Dear colleague,

Your silicon-on-glass stack has two varactors in anti-series, with grading exponent $n=$ 0.7, driven by two tones. Suppose its area ratio has been set so that the third-order charge vanishes. What happens to the third-order product when one condition is changed? I first predict five answers by reasoning, then calculate them.

## The model

Each junction has $C_i\propto (V+\phi)^{-n}$, where $V$ is the reverse voltage. At bias $V_b$ let $U=V_b+\phi$, and let $r=C_2/C_1\ge 1$ be the area ratio. The voltage $v$ across the stack is imposed at all frequencies. The centre node has no stray capacitance, floats for alternating signals, and both junctions stay in reverse bias.

To first order the diodes take the shares

$$\alpha=\frac{r}{1+r},\qquad \beta=\frac{1}{1+r},\qquad s=\alpha\beta=\frac{r}{(1+r)^2}$$

of the drive, with opposite signs. Two effects compete at third order:

- **Direct term, positive.** $C(V)$ is convex, so a swing raises the mean capacitance. The strength is proportional to $n(n+1)(\alpha^3+\beta^3)=n(n+1)(1-3s)$.
- **Centre-node term, negative.** To conserve its charge, the centre node moves towards stronger reverse bias during a swing, which lowers both capacitances. The shift is proportional to $n$ times the capacitance-weighted mean square share, $\beta\alpha^2+\alpha\beta^2=s$. The capacitance slope supplies another factor $n$.

The chosen area ratio makes these terms cancel.

## Predictions by reasoning

1. **Make the areas equal.** This raises $s$ to its maximum, 1/4. The direct term shrinks and the centre-node term grows, so the net coefficient turns negative. With the prefactors derived below, the centre-node term exceeds the direct one by the fraction $3n/(n+1)-1$, here 23.5 %.
2. **Raise $n$ to 0.8 at fixed areas.** The ratio of centre-node to direct term scales as $n/(n+1)$. It rises by 7.94 %, so the net coefficient is again negative.
3. **Raise the bias of the equal-area stack.** The sign stays. The relative product falls as $1/U^2$, because the drive enters as $v/U$.
4. **Lower $n$ to 1/2 in the equal-area stack.** The excess $3n/(n+1)-1$ goes to zero, so the third-order product disappears.
5. **Bring the tones closer together.** A bias resistor at the centre node then holds that node still at the difference frequency. Part of the negative term is lost, and the net coefficient turns positive. The two-tone count below shows that up to two thirds of the negative term can go.

## Calculation

Let $u=v/U$, and let $x_i$ be the change of reverse voltage on diode $i$ divided by $U$, so that $x_1-x_2=u$. Integrating the capacitance gives the charge $C_iU f(x_i)$ with

$$f(x)=x-\frac n2x^2+\frac{n(n+1)}6x^3+\dots$$

Write $x_1=\alpha u+w$ and $x_2=-\beta u+w$. Charge conservation at the centre, $f(x_1)+r f(x_2)=0$, gives at second order

$$w=\frac{ns}{2}u^2 .$$

The same condition gives the stack charge $q=C_1Uf(x_1)$ in the form

$$\frac{q}{C_sU}=f(x_1)-f(x_2),\qquad C_s=\frac{C_1C_2}{C_1+C_2}.$$

Since $x_1^2-x_2^2=u\,[(\alpha-\beta)u+2w]$, the expansion is

$$\frac{q}{C_sU}=u-\frac n2\,\frac{r-1}{r+1}\,u^2+c_3u^3+\dots$$

$$c_3=\frac{n(n+1)}6(1-3s)-\frac{n^2s}{2}=\frac n6\left[(n+1)-3(2n+1)s\right].$$

Setting $c_3=0$ and using $1/s=r+1/r+2$ gives

$$r+\frac1r=\frac{4n+1}{n+1}.$$

A real positive $r$ requires the right side to be at least 2, hence $n\ge 1/2$. For your exponent $r=$ 1.617. The second-order charge remains, with coefficient −0.0825; the cancellation concerns the third order.

**The two-tone product.** Let each tone have amplitude $A$ across the stack. In $u^3$, the component at $2\omega_1-\omega_2$ has amplitude $\tfrac34(A/U)^3$. The ratio of product charge to single-tone charge is therefore, to lowest order,

$$\rho=\frac34\,|c_3|\left(\frac AU\right)^2 .$$

I use $A=$ 1 V, a bias of 5 V and an assumed $\phi=$ 0.7 V. Levels in decibels are twenty times the base-ten logarithm of $\rho$.

**Changes 1 and 2.** For equal areas $s=1/4$ and $c_3=n(1-2n)/24$, which is −0.0117. For a new exponent $n'$ at the old areas, the bracket is linear in the exponent and vanishes at $n$, so

$$c_3=\frac{n'}6(n'-n)(1-6s).$$

Here $s=$ 0.236, which exceeds 1/6, and the result is −0.00556. Both signs agree with the reasoning.

For $n=$ 0.7 the coefficient is negative at equal areas and crosses zero at $r=$ 1.617, where the curve for $n=$ 0.8 is still negative; for $n=1/2$ the zero lies at equal areas. The curves show $c_3$ against the area ratio $r$ for these three exponents, with an ideally floating centre node.

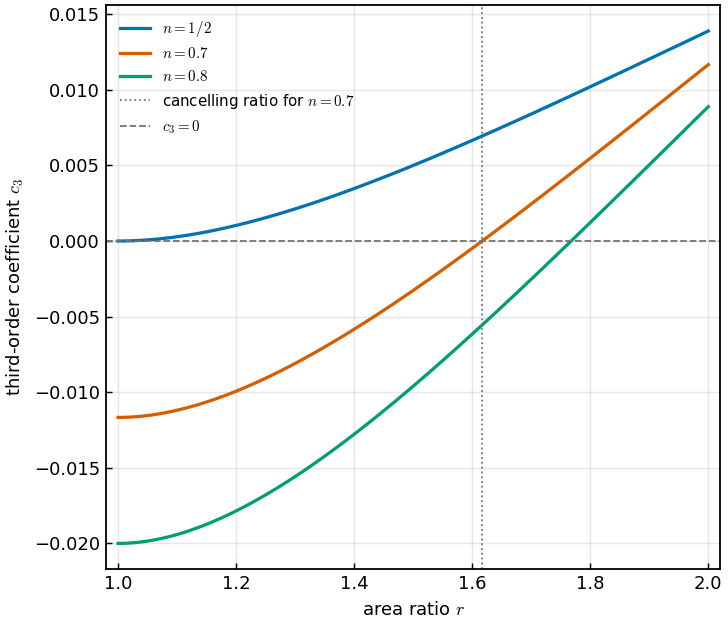

**Change 3.** I keep $n$ the same at both biases. Going from 5 V to 10 V lowers the relative product of the equal-area stack by 10.9 dB. In the stack with the cancelling area ratio, $c_3$ stays zero, because the condition on $r$ does not contain $U$.

**Change 4.** For $n=1/2$ the charge law inverts to $1+x=(1+y/2)^2$, where $y$ is the diode charge divided by $C_iU$. With equal areas the diodes carry $y$ and $-y$, so

$$u=\left(1+\frac y2\right)^2-\left(1-\frac y2\right)^2=2y .$$

Every nonlinear order vanishes, as long as neither diode conducts and the capacitance law holds.

**Change 5.** Let the bias resistor $R_b$ give the centre node the time constant $\tau=R_b(C_1+C_2)$, assumed to be 500 ns. I treat the resistor as open at the tones, their third-order products and their second harmonics. At the difference frequency $\Delta\omega$, current balance multiplies $w$ by

$$H=\frac{j\Delta\omega\tau}{1+j\Delta\omega\tau}.$$

The product $uw$ reaches $2\omega_1-\omega_2$ by two routes: the difference frequency carries two thirds of the amplitude, and the second harmonic one third. A steady shift of the centre node returns the tones to their own frequencies and does not enter this product. At the cancelling area ratio what remains is

$$c_{3,\mathrm{eff}}=\frac{n^2s}{3}\,(1-H)=\frac{n^2s}{3}\,\frac1{1+j\Delta\omega\tau},$$

up to complex conjugation for the product on the other side of the tones. It tends to a positive real number as $\Delta\omega\tau\to0$, as predicted. Its magnitude replaces $|c_3|$ in $\rho$.

| Condition | $c_3$, or magnitude of $c_{3,\mathrm{eff}}$ | Level relative to one tone (dB) |
|---|---:|---:|
| Cancelling ratio, ideal floating centre | 0 | no third-order product |
| 1. Equal areas | −0.0117 | -71.4 |
| 2. Exponent 0.8, old areas | −0.00556 | -77.8 |
| 3. Equal areas, bias 10 V | −0.0117 | -82.3 |
| 4. Equal areas, exponent 1/2 | 0 | no third-order product |
| 5a. Cancelling ratio, spacing 10 MHz | 0.00123 | -91.0 |
| 5b. Cancelling ratio, spacing 0.1 MHz | 0.0368 | -61.4 |

Reducing the spacing from 10 MHz to 0.1 MHz raises the product by 29.5 dB. In this model the unequal-area stack at the narrow spacing then distorts more than the equal-area stack with an ideally floating centre at the same bias. To preserve the cancellation at a smaller spacing, increase $\tau$ in inverse proportion to $\Delta\omega$: the residual depends on their product.